# Appendix: Potential fluctuations of a floating contact and the quantised heat current

A chiral edge channel leaving a reservoir at temperature $T$ carries the heat current $J(T)$ and has the thermal conductance $\kappa=dJ/dT$:

$$J(T)=\frac{\pi^2k_B^2T^2}{6h},\qquad \kappa(T)=\frac{\pi^2k_B^2T}{3h}. \tag{1}$$

A floating contact, or island, that receives $N$ channels at temperature $T_0$, emits $N$ channels and absorbs a Joule power $P$ settles at a temperature $T_m$ given by

$$P=N\,[J(T_m)-J(T_0)], \tag{2}$$

provided that its potential is constant in time. This appendix drops that assumption. A finite capacitance lets the potential fluctuate, and the fluctuations remove up to one channel from the count in Eq. (2).

## Premises

The elementary charge is $e>0$, and $G_0=e^2/h$. Electric currents are counted along the direction of propagation of each channel.

1. A channel is one spin-resolved branch of an integer quantum Hall edge, made of non-interacting electrons with linear dispersion.
2. The $N$ incoming channels are statistically independent. They come from reservoirs at temperature $T_0$ and fixed potentials $V_j$, and the island absorbs them without reflection.
3. The island has a continuous spectrum, and its electrons are in internal equilibrium at a steady temperature $T_m$. The thermal fluctuations that it emits into different channels are independent of each other and of the incoming currents.
4. The island has a single potential $V=Q/C$, where $Q$ is its excess charge and $C$ is a frequency-independent capacitance to ground. Its charging energy is $E_C=e^2/2C$.
5. The island exchanges no heat with phonons or with any system other than the channels.

## Where the constant potential enters

In one dimension the velocity cancels against the density of states, so a channel transports $dE/h$ states per unit time in an energy interval $dE$. Let it be filled according to a Fermi function $n_F$ with temperature $T$ and electrochemical potential $\mu=-eV$. Measured from the ground state at $V=0$, its energy flux is

$$\frac1h\int_{-\infty}^{\infty}E\,[n_F(E)-\theta(-E)]\,dE=\frac{G_0V^2}{2}+\frac{2k_B^2T^2}{h}\int_0^\infty\frac{x\,dx}{e^x+1}=\frac{G_0V^2}{2}+J(T), \tag{3}$$

where $\theta$ is the unit step and the last integral equals $\pi^2/12$.

The mean currents into and out of the island balance, which fixes its mean potential at $\bar V=\sum_jV_j/N$. The terms of Eq. (3) that are quadratic in the potentials then leave on the island the Joule power

$$P=\frac{G_0}{2}\Big(\sum_jV_j^2-N\bar V^2\Big)=\frac{G_0}{2}\sum_j(V_j-\bar V)^2. \tag{4}$$

In a steady state $P$ equals the outgoing heat current minus the incoming one. Assigning $J(T_m)$ to each outgoing channel gives Eq. (2).

The assumption enters at this last assignment. Equation (3) needs a Fermi function with a fixed $\mu$, whereas each electron that arrives or leaves changes the island's potential by $e/C$ in magnitude. The outgoing channels are therefore emitted from a fluctuating potential, and that potential is correlated with the emission itself.

## Heat current as current noise

To follow the fluctuations we express the heat current through the electric current. A linear branch of velocity $v$ has $1/(hv)$ states per unit length and energy. An excess electron density $\rho$ thus costs an energy $hv\rho^2/2$ per unit length and carries the current $I=-ev\rho$, so the energy flux is $I^2/2G_0$. By the bosonisation theorem for a linear chiral branch this is an operator identity, which includes the thermal excitations, once the ground-state value is subtracted.

Write $I=\langle I\rangle+\delta I$. The mean gives the term $G_0V^2/2$ of Eq. (3), and the fluctuation gives the heat current. We take the time dependence $e^{-i\omega t}$ and the symmetrised two-sided spectrum $S(\omega)$, normalised by $\langle\delta I^2\rangle=\int_{-\infty}^{\infty}S\,d\omega/2\pi$.

For a channel in equilibrium the current fluctuations are electron–hole pairs, with the weight

$$\int_{-\infty}^{\infty} n_F(E)\,[1-n_F(E+\hbar\omega)]\,dE=\hbar\omega\,[n_B(\omega,T)+1],$$

where $n_B=1/(e^{\hbar\omega/k_BT}-1)$. Multiplying by $G_0$ and averaging over the two signs of $\omega$ gives, for $\omega>0$,

$$S_T(\omega)=G_0\hbar\omega\left[n_B(\omega,T)+\tfrac12\right]. \tag{5}$$

A channel with any stationary spectrum $S$ carries the heat current

$$J[S]=\frac1{G_0}\int_0^\infty\frac{d\omega}{2\pi}\left[S(\omega)-\tfrac12G_0\hbar\omega\right]. \tag{6}$$

Inserting Eq. (5) and using $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$ returns Eq. (1).

## The island with finite capacitance

A potential $V(t)$ shifts every level of the island by $-eV(t)$. It multiplies the emitted electron field by a phase factor $e^{i\varphi}$ with $\dot\varphi=eV/\hbar$, which adds $e\dot\varphi/2\pi=G_0V(t)$ to the current of each outgoing channel. The fluctuations therefore obey

$$\delta I_j^{\rm out}=\delta I_j^{\rm s}+G_0\,\delta V,\qquad C\,\frac{d\,\delta V}{dt}=\sum_j\left(\delta I_j^{\rm in}-\delta I_j^{\rm out}\right). \tag{7}$$

The sources $\delta I_j^{\rm s}$ have the spectrum $S_{T_m}$, and the incoming currents have $S_{T_0}$. The mean currents do not depend on $C$, so Eq. (4) is unchanged. Solving Eq. (7) at frequency $\omega$ gives

$$\delta V=\frac{\sum_j\left(\delta I_j^{\rm in}-\delta I_j^{\rm s}\right)}{NG_0\,(1-i\omega\tau)},\qquad \tau=\frac{C}{NG_0}=\frac{h}{2NE_C}. \tag{8}$$

At every nonzero frequency $\delta V$ vanishes as $C\to\infty$. The assumption behind Eq. (2) is thus the limit $E_C\to0$.

The potential acts equally on all outgoing channels. We therefore apply a real orthogonal transformation to the channel index, chosen so that one new mode is the charge mode $\delta I_c=\sum_j\delta I_j/\sqrt N$. The other $N-1$ modes are neutral, meaning that their coefficients sum to zero. The transformation preserves $\sum_j\delta I_j^2$, and with it the total heat current. It also takes uncorrelated currents with equal spectra into uncorrelated modes with the same spectrum.

The term $G_0\,\delta V$ cancels from each neutral mode, which consequently leaves with the spectrum $S_{T_m}$. For the charge mode, Eqs. (7) and (8) give

$$\delta I_c^{\rm out}=g\,\delta I_c^{\rm in}+(1-g)\,\delta I_c^{\rm s},\qquad g(\omega)=\frac1{1-i\omega\tau}. \tag{9}$$

The two weights are $|g|^2=1/(1+\omega^2\tau^2)$ and $|1-g|^2=\omega^2\tau^2/(1+\omega^2\tau^2)$, and their sum is one. Hence

$$S_c^{\rm out}=S_{T_m}-\frac{S_{T_m}-S_{T_0}}{1+\omega^2\tau^2}. \tag{10}$$

The zero-point terms cancel in the difference, and no net heat flows at $T_m=T_0$. For $\omega\tau\ll1$ the island passes the incoming charge fluctuations on and cancels its own, so the charge mode leaves at the temperature $T_0$ with which it arrived. For $\omega\tau\gg1$ it leaves at $T_m$.

Applying Eq. (6) to all $N$ modes replaces Eq. (2) by

$$P=N\,[J(T_m)-J(T_0)]-\int_0^\infty\frac{d\omega}{2\pi}\,\frac{\hbar\omega\,[n_B(\omega,T_m)-n_B(\omega,T_0)]}{1+\omega^2\tau^2}. \tag{11}$$

Because $|g|^2$ lies between zero and one, the effective channel number $N_{\rm eff}=P/[J(T_m)-J(T_0)]$ lies between $N-1$ and $N$.

## Closed form

Introduce the dimensionless parameter

$$z=\frac{\hbar}{2\pi k_BT\tau}=\frac{NE_C}{2\pi^2k_BT}. \tag{12}$$

The substitution $\hbar\omega=2\pi k_BT\,t$ turns each thermal term of Eq. (11) into Binet's integral for the digamma function $\psi$, valid for $z>0$:

$$\int_0^\infty\frac{t\,dt}{(t^2+z^2)(e^{2\pi t}-1)}=\frac12\left[\ln z-\frac1{2z}-\psi(z)\right].$$

With $z_m$ and $z_0$ the values of $z$ at $T_m$ and $T_0$, the heat balance becomes

$$P=[N-f(z_m)]\,J(T_m)-[N-f(z_0)]\,J(T_0),\qquad f(z)=12z^2\left[\ln z-\frac1{2z}-\psi(z)\right]. \tag{13}$$

The thermal conductance of the island is $K=\partial P/\partial T_m$, evaluated at $T_m=T$. Since $J\propto T^2$ and $z\propto1/T$,

$$K=[N-b(z)]\,\kappa(T),\qquad b=f-\frac z2\frac{df}{dz}=6z^3\left[\psi'(z)-\frac1z-\frac1{2z^2}\right]. \tag{14}$$

The function $b$ is the blocked fraction of one channel. Differentiating Eq. (11) under the integral gives a second form,

$$b(z)=\frac3{\pi^2}\int_0^\infty\frac{(x/2)^2}{\sinh^2(x/2)}\,\frac{dx}{1+(x/2\pi z)^2}, \tag{15}$$

which shows that $b$ rises monotonically from zero to one as $z$ grows.

## The first correction

For small $z$ the expansion $\psi(z)=-1/z-\gamma+O(z)$, with Euler's constant $\gamma$, gives

$$f=6z+12z^2(\ln z+\gamma)+O(z^3),\qquad b=3z-6z^2+O(z^3).$$

The product $z^2J(T)$ does not depend on temperature, so $\gamma$ drops out of Eq. (13). Through second order in $E_C$,

$$P=N\,[J(T_m)-J(T_0)]-\frac{NE_Ck_B(T_m-T_0)}{2h}+\frac{N^2E_C^2}{2\pi^2h}\ln\frac{T_m}{T_0}. \tag{16}$$

The first correction is the term linear in $E_C$. It equals $-k_B(T_m-T_0)/4\tau$, which also follows from Eq. (11) on replacing $\hbar\omega\,n_B$ by $k_BT$ across the band $\omega\lesssim1/\tau$. The relative change of the conductance at this order is independent of $N$:

$$\frac{K-N\kappa}{N\kappa}\simeq-\frac{3z}{N}=-\frac{3E_C}{2\pi^2k_BT}. \tag{17}$$

The next term is smaller by the factor $2z$, so Eq. (17) requires $2z\ll1$. Replacing the first factor in the integrand of Eq. (15) by its upper bound, one, proves $b<3z$. The first correction therefore overestimates the loss of conductance at every $z$.

## The limit of one blocked channel

For large $z$ the asymptotic series of $\psi$ gives

$$f=1-\frac1{10z^2}+\frac1{21z^4}-\dots,\qquad b=1-\frac1{5z^2}+\frac1{7z^4}-\dots$$

Keeping the first two terms of $f$ in Eq. (13) yields

$$P\simeq(N-1)\,[J(T_m)-J(T_0)]+\frac{\pi^6k_B^4\,(T_m^4-T_0^4)}{15\,hN^2E_C^2}. \tag{18}$$

The neutral modes supply the first term, which is Eq. (2) with $N$ replaced by $N-1$. The second is the residual heat current of the charge mode. Since $|1-g|^2<\omega^2\tau^2$, it is an upper bound on that current for $T_m>T_0$, and in the same way $1-b<1/(5z^2)$.

Solving Eq. (14) numerically, half a channel is blocked at $z=$ 0.261, where $NE_C$ is 5.14 times $k_BT$. A blocked fraction of 0.99 requires $z=$ 4.39, where $NE_C$ is 86.7 times $k_BT$. The condition for $N-1$ channels is thus $5z^2\gg1$, which for a few channels is stronger than $E_C>k_BT$.

The blocked fraction rises smoothly from zero to one channel, following the first correction $3z$ at small $z$ and approaching $1-1/(5z^2)$ at large $z$. The figure shows $b$ from Eq. (14), which depends on $N$, $E_C$ and $T$ only through $z$, between these two bounds, cut off at one and at zero respectively. Around $z=$ 0.261, where half a channel is blocked, neither is a good approximation and the full expression is needed.

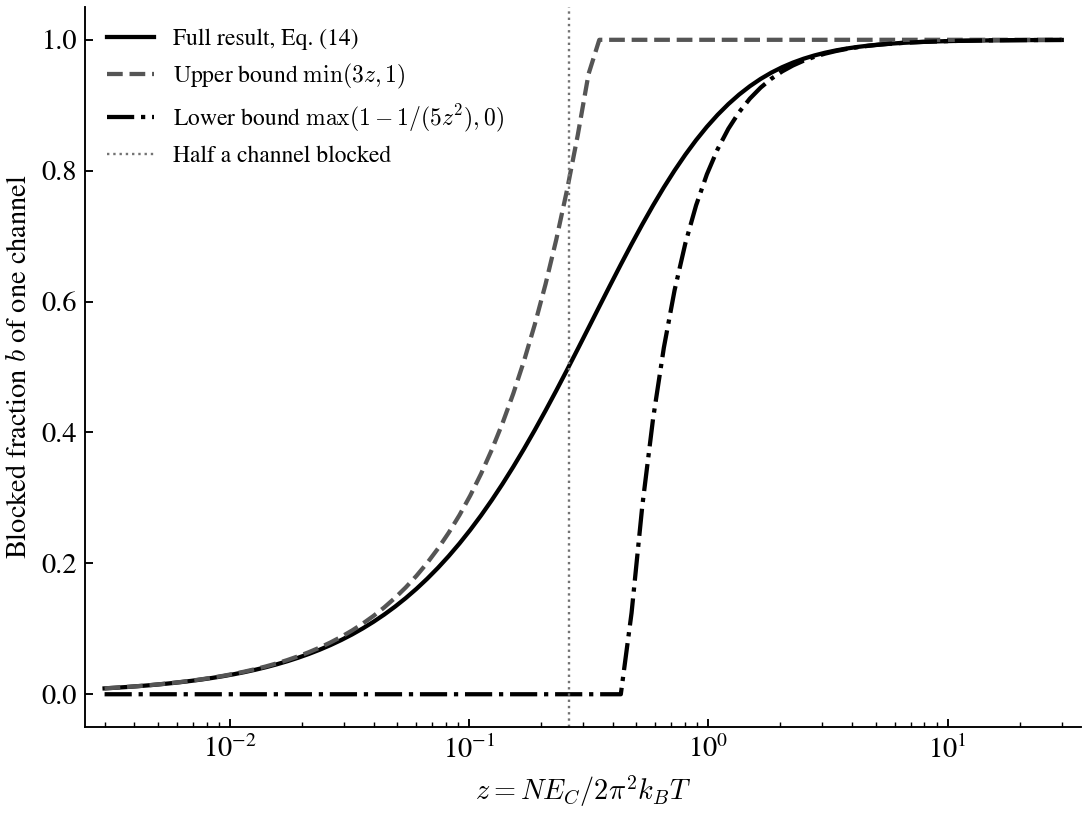

## Size for an island on GaAs at 8 mK

We model the island as a thin conducting disc of assumed radius $a=$ 5 μm, connected to an assumed number $N=$ 2 of channels. It lies on a GaAs half-space with vacuum above, and the capacitance to other conductors is set to zero. For the relative permittivity we take the compiled static value $\varepsilon=$ 12.87 (Rakita 2019, listed for 300 K) and assume that it applies at $T_0=$ 8 mK. The numbers below belong to this model.

A disc in vacuum has the capacitance $8\varepsilon_0a$. In the plane of the disc, beyond its rim, the field has by mirror symmetry no component normal to that plane, so the same potential solves the problem with the dielectric, and each half-space contributes in proportion to its permittivity:

$$C=4(\varepsilon+1)\,\varepsilon_0a.$$

This gives $C=$ 2.46 fF and $E_C=$ 32.6 μeV, or $E_C/k_B=$ 0.378 K. The charge relaxation time is $\tau=$ 31.7 ps, and $z_0=$ 4.79. The table compares the first correction with the full result for $N=$ 2, at three smaller charging energies and, in the last row, for the model island.

| $E_C/k_BT$ | $z$ | First correction $3z$ | Blocked fraction $b$ | $K/\kappa$ |
|---|---|---|---|---|
| 0.1 | 0.0101 | 0.0304 | 0.0298 | 1.970 |
| 1 | 0.101 | 0.304 | 0.251 | 1.749 |
| 10 | 1.01 | 3.04 | 0.872 | 1.128 |
| 47.3 | 4.79 | 14.4 | 0.992 | 1.008 |

At $E_C=k_BT$ about a quarter of a channel is blocked. For the model island the first correction exceeds $N$ itself, so Eq. (17) does not apply and Eq. (14) is needed. With $\kappa=$ 7.57 fW/K, the conductance falls from $N\kappa=$ 15.1 fW/K to $K=$ 7.64 fW/K, a reduction of 49.6 per cent. The charge mode retains 0.00845 of a conductance quantum, just below the bound $1/(5z_0^2)=$ 0.00870.

The saturated correction is one channel for any $N$, so its relative size falls as $1/N$. At the same capacitance and temperature the reduction is 24.9 per cent for four channels and 12.5 per cent for eight.

For finite heating, hold the two incoming channels at $\pm V_b/2$ with $V_b=$ 4 μV. Equation (4) gives $P=G_0V_b^2/4=$ 0.155 fW. The three forms of the heat balance then predict:

| Heat balance | $T_m$ (mK) |
|---|---|
| Constant potential, Eq. (2) | 15.09 |
| Finite capacitance, Eq. (13) | 19.56 |
| Eq. (2) with $N-1$ channels | 19.79 |

The temperature rise $T_m-T_0$ is 1.63 times the value obtained with a constant potential. Heating lowers the parameter $z$ to $z_m=$ 1.96 and partly reopens the charge mode, giving $N_{\rm eff}=$ 1.027. That mode carries 2.7 per cent of the Joule power, against the upper bound of 3.0 per cent from the last term of Eq. (18), and the single neutral mode carries the rest.